# Gain and Noise of the Staircase Avalanche Photodiode

A staircase avalanche photodiode multiplies electrons at $n$ abrupt drops of the conduction-band edge. If each electron ionises at each step with probability $P$ and holes do not ionise, the mean gain $M$ and the excess noise factor $F$ are

$$M=(1+P)^n,\qquad F=1+\frac{1-P}{1+P}\left[1-(1+P)^{-n}\right].$$

The derivation follows the number of electrons from step to step, first its mean and then its variance.

## 1. Premises and definitions

The model rests on six premises.

1. **Electron injection.** Each absorbed photon creates one electron-hole pair ahead of the first step. Its electron travels towards the steps, and its hole travels away from them.
2. **One trial per step.** An electron that arrives at a step either ionises once, with probability $P$, or does not ionise, with probability $1-P$. Here $0<P\le 1$, and $P$ is the same at every step.
3. **Independence.** The outcome of each trial is independent of the other electrons and of all earlier trials.
4. **No other ionisation.** Electrons do not ionise between steps, and holes do not ionise anywhere.
5. **No loss.** Every electron present after one step reaches the next, and all carriers are collected at the contacts.
6. **Photocurrent alone.** Absorbed photons arrive as a Poisson process, and neither dark current nor amplifier noise is included.

Premise 4 removes feedback. A hole created at a step moves back towards the injection side, past the earlier steps, without creating a new electron there. The number of electrons after a step therefore depends on the number that arrived and on the trials at that step.

Let $N_k$ be the number of electrons after step $k$ that descend from one injected electron, with $N_0=1$. The random gain is $G=N_n$. Angle brackets denote averages over many injected electrons. The mean gain and the excess noise factor are defined by

$$M=\langle G\rangle,\qquad F=\frac{\langle G^2\rangle}{\langle G\rangle^2}.$$

Since $\operatorname{Var}G=\langle G^2\rangle-\langle G\rangle^2$, an equivalent form is

$$F=1+\frac{\operatorname{Var}G}{M^2}.$$

The excess $F-1$ is thus the relative variance of the gain.

The count $G$ also fixes the charge in the external circuit. There is one pair at the start, and each ionisation adds one pair and one electron, so the total number of pairs equals $G$. With the contacts held at fixed voltage, the Shockley-Ramo theorem gives one elementary charge $q$ for each pair whose electron and hole reach opposite contacts. One absorbed photon therefore delivers the charge $qG$.

## 2. Why this ratio measures the noise

Suppose that $K$ electrons are injected in a given time interval. By premise 6, $K$ has a Poisson distribution, so its variance equals its mean $\bar K$. The collected number of electrons is

$$Y=\sum_{i=1}^{K}G_i ,$$

where the gains $G_i$ are independent and have the same distribution.

For a fixed $K$, the mean of $Y$ is $KM$ and its variance is $K\operatorname{Var}G$. The law of total variance adds the mean of the conditional variance to the variance of the conditional mean:

$$\operatorname{Var}Y=\bar K\operatorname{Var}G+M^2\operatorname{Var}K
=\bar K\left(\operatorname{Var}G+M^2\right)=\bar K\langle G^2\rangle=\bar K M^2F.$$

The squared mean divided by the variance is then

$$\frac{(\bar K M)^2}{\bar K M^2F}=\frac{\bar K}{F}.$$

Without multiplication the same ratio is $\bar K$. The random gain lowers it by the factor $F$.

The corresponding current noise follows from Carson's theorem. For independent pulses that arrive as a Poisson process at rate $\lambda$, and at frequencies low compared with the inverse pulse duration, the one-sided spectral density of the current fluctuations is $2\lambda$ times the mean squared pulse charge. Here the pulse charge is $qG$ and the primary photocurrent is $I_p=q\lambda$. Hence

$$S_I=2\lambda q^2\langle G^2\rangle=2qI_pM^2F.$$

What remains is to find $M$ and $F$ for the staircase.

## 3. One electron at one step

Let $X$ be the number of electrons that leave a step when one electron arrives. Premise 2 gives

$$X=\begin{cases}1 & \text{with probability }1-P,\\ 2 & \text{with probability }P.\end{cases}$$

Its first two moments are

$$\langle X\rangle=(1-P)+2P=1+P,$$

$$\langle X^2\rangle=(1-P)+4P=1+3P.$$

The variance is therefore

$$\operatorname{Var}X=1+3P-(1+P)^2=P-P^2=P(1-P).$$

It vanishes at $P=1$, where every arriving electron produces two. Write

$$m=1+P,\qquad v=P(1-P)$$

for the mean and variance of the single-step multiplication.

## 4. From one step to the next

Each of the $N_k$ electrons that leave step $k$ undergoes its own trial at step $k+1$:

$$N_{k+1}=\sum_{i=1}^{N_k}X_i .$$

The $X_i$ are independent copies of $X$, and they are independent of $N_k$ by premise 3.

**Mean.** For a given $N_k$, the mean of the sum is $mN_k$. Averaging over $N_k$ gives

$$\langle N_{k+1}\rangle=m\langle N_k\rangle .$$

Since $\langle N_0\rangle=1$, repeated use of this relation yields $\langle N_k\rangle=m^k$. After the last step,

$$M=m^n=(1+P)^n.$$

**Variance.** For a given $N_k$, the variances of the independent terms add to $vN_k$. The conditional mean is $mN_k$, whose variance is $m^2\operatorname{Var}N_k$. The law of total variance then gives

$$\operatorname{Var}N_{k+1}=v\,m^k+m^2\operatorname{Var}N_k .$$

The first term is new randomness from step $k+1$. The second is the earlier randomness, amplified by the factor $m$ in number and hence by $m^2$ in variance.

## 5. Solving the recursion

Define the relative variance after step $k$,

$$u_k=\frac{\operatorname{Var}N_k}{\langle N_k\rangle^2}=\frac{\operatorname{Var}N_k}{m^{2k}} .$$

Dividing the variance recursion by $m^{2(k+1)}$ turns it into

$$u_{k+1}=u_k+\frac{v\,m^k}{m^{2k+2}}=u_k+\frac{v}{m^{k+2}} .$$

The amplified old variance appears as $u_k$ without a prefactor. Later multiplication preserves the relative variance already present, and each step adds a term of its own.

With $j=k+1$ as the step number, the contribution of step $j$ is

$$c_j=\frac{v}{m^{j+1}}=\frac{P(1-P)}{(1+P)^{j+1}} .$$

Because $N_0=1$ is certain, $u_0=0$. Adding the contributions of all steps gives

$$F-1=u_n=\sum_{j=1}^{n}\frac{v}{m^{j+1}} .$$

This is a geometric sum with first term $v/m^2$ and ratio $1/m$. Therefore

$$F-1=\frac{v}{m^2}\,\frac{1-m^{-n}}{1-m^{-1}}
=\frac{v}{m(m-1)}\left(1-m^{-n}\right).$$

Now insert $m-1=P$ and $v=P(1-P)$. The factor $P$ cancels:

$$F=1+\frac{1-P}{1+P}\left[1-(1+P)^{-n}\right]
=1+\frac{1-P}{1+P}\left(1-\frac1M\right).$$

For $P<1$, the contributions obey $c_{j+1}/c_j=1/(1+P)$, so the first step contributes the largest term. At that step a single electron decides the outcome. Later steps act on more electrons on average, and their independent trials partly average out.

## 6. The full gain distribution

The mean and variance do not show which gains occur. The probability generating function supplies the distribution and gives a second route to the moments. Define

$$g_k(s)=\langle s^{N_k}\rangle,\qquad f(s)=\langle s^X\rangle=(1-P)s+Ps^2 .$$

For a given $N_k$, independence turns the average of $s^{N_{k+1}}$ into a product of $N_k$ equal factors $f(s)$. Hence

$$g_{k+1}(s)=\left\langle [f(s)]^{N_k}\right\rangle=g_k(f(s)),\qquad g_0(s)=s .$$

For three steps this gives

$$g_3(s)=f(f(f(s))).$$

The coefficient of $s^r$ is the probability of the gain $r$:

$$\Pr(G=r)=\frac{1}{r!}\left.\frac{d^r g_3}{ds^r}\right|_{s=0}.$$

The polynomial has degree 8, so the gain of a three-step device lies between 1 and 8. The moments follow from derivatives at $s=1$:

$$\langle G\rangle=g_3'(1),\qquad \langle G^2\rangle=g_3''(1)+g_3'(1).$$

Two probabilities can be read directly from the trials. The gain is 1 if the electron misses all three ionisations, which has probability $(1-P)^3$. The gain is 8 if one trial at the first step, two at the second and four at the third all succeed. These are seven independent successes, with probability $P^7$.

## 7. Limits and design consequences

**Ionisation at every step.** For fixed $n$ and $P\to1$, the prefactor $(1-P)/(1+P)$ tends to zero, so

$$M\to2^n,\qquad F\to1 .$$

To first order in $1-P$, the prefactor is $(1-P)/2$ and the bracket can be evaluated at $P=1$:

$$F-1\simeq\frac{1-P}{2}\left(1-2^{-n}\right).$$

**Many weak steps.** Now hold the mean gain $M>1$ fixed while the number of steps grows. The required probability is

$$P=M^{1/n}-1,$$

which tends to zero as $n\to\infty$. Substitution in the result for $F$ gives

$$F=1+\left(2M^{-1/n}-1\right)\left(1-\frac1M\right).$$

Since $M^{-1/n}\to1$,

$$F\to1+\left(1-\frac1M\right)=2-\frac1M .$$

Holding $M$ fixed matters here. If $P\to0$ at a fixed number of steps, then $M\to1$ and $F\to1$, because multiplication itself disappears.

**Choice of step number.** At fixed $M>1$, the quantity $M^{-1/n}$ increases with $n$, and so does $F$. Within this model, a required mean gain is therefore reached with least excess noise by the smallest permitted number of steps. The condition $P\le1$ requires $M\le2^n$, which sets that number:

$$n\ge\log_2 M .$$

**Many steps at fixed probability.** If $P$ is fixed and $n\to\infty$, then $M^{-1}\to0$ and

$$F\to1+\frac{1-P}{1+P}=\frac{2}{1+P}.$$

For $P<1$ and any finite $n$, $F$ lies below this value, since $1-1/M<1$. Adding steps raises the gain without limit, while the excess noise factor stays bounded.

How does the excess noise depend on the ionisation probability when the number of steps is fixed? The plot shows $F$ against $P$ for $n=1$, 3 and 10, together with the limit $n\to\infty$ at fixed $P$. For each finite $n$, $F$ rises from 1 to a maximum and returns to 1 at $P=1$, whereas the limiting curve falls steadily from 2 to 1 and bounds the others from above.

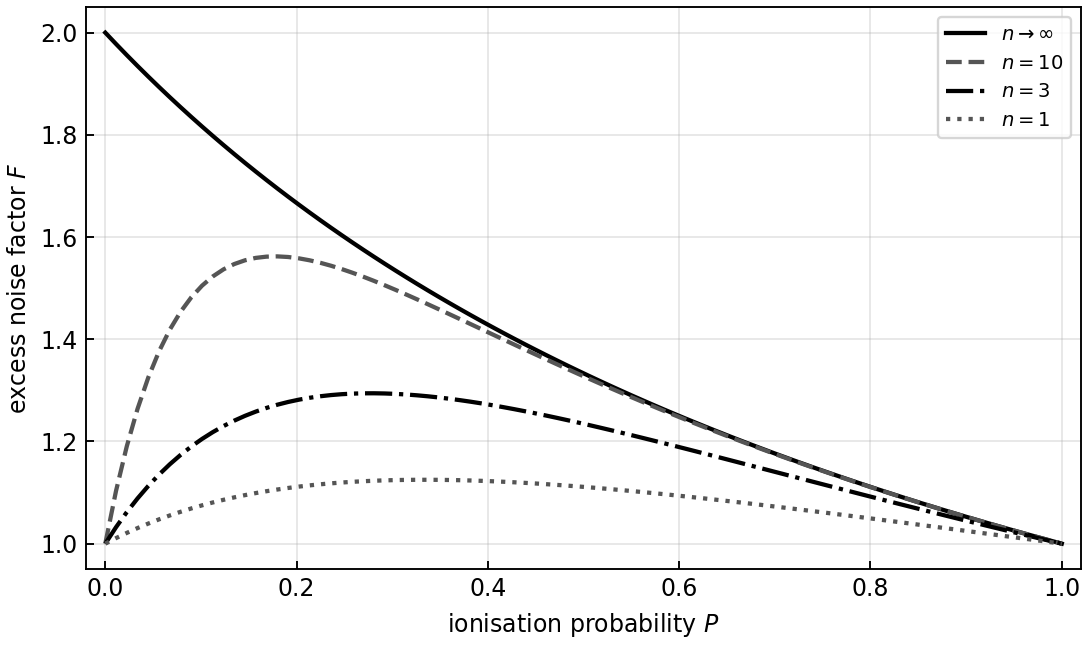

## 8. Numerical illustration: a three-step AlInAsSb staircase

Consider a model AlInAsSb staircase with $n=3$ and an assumed ionisation probability of 0.95 at each step. The premises of Section 1 are taken to hold, including the absence of hole ionisation. The results below belong to this model.

The mean gain is $(1+P)^3=$ 7.415. The excess noise factor is $F=$ 1.0222. The mean gain and noise build up as follows.

| Step $j$ | Mean electron number after the step | Contribution $c_j$ | $F$ after the step |
|---|---|---|---|
| 1 | 1.950 | 0.0125 | 1.0125 |
| 2 | 3.803 | 0.00641 | 1.0189 |
| 3 | 7.415 | 0.00329 | 1.0222 |

The first step supplies a fraction 0.563 of the total excess $F-1$, which is more than half. The standard deviation of the gain is $M\sqrt{F-1}=$ 1.10 electrons.

The generating function gives the probability of each gain.

| Gain $G$ | Probability |
|---|---|
| 1 | 1.25 × 10⁻⁴ |
| 2 | 0.00250 |
| 3 | 0.00475 |
| 4 | 0.0457 |
| 5 | 0.0126 |
| 6 | 0.0890 |
| 7 | 0.147 |
| 8 | 0.698 |

More than half of the injected electrons produce the full gain of 8. A gain of 4 is more probable than a gain of 5. One path explains this order: the first step misses and the three trials that follow, one at the second step and two at the third, all succeed. Its probability $(1-P)P^3=$ 0.0429 already exceeds the entire probability of $G=5$.

For the current noise, take an assumed primary photocurrent of 10 nA and an assumed noise bandwidth $B$ of 10⁸ Hz. The current pulses are taken to be short compared with $1/B$, so $S_I$ is constant over this band. The mean output current is

$I_pM=$ 74.1 nA,

and the root-mean-square noise current is

$\sqrt{2qI_pM^2FB}=$ 4.24 nA.

The squared mean current divided by the mean squared noise current is $I_p/(2qBF)=$ 305. With a noiseless gain, $F=1$, it would be 312.

A multiplier made of many weak steps with the same mean gain would have $F=2-1/M=$ 1.865. The three-step model reaches that gain with $F=$ 1.022. At equal $M$, the two values of $F-1$ differ through the prefactor $(1-P)/(1+P)$, which is 0.0256 for the three-step model and tends to 1 for many weak steps, where $P\to0$.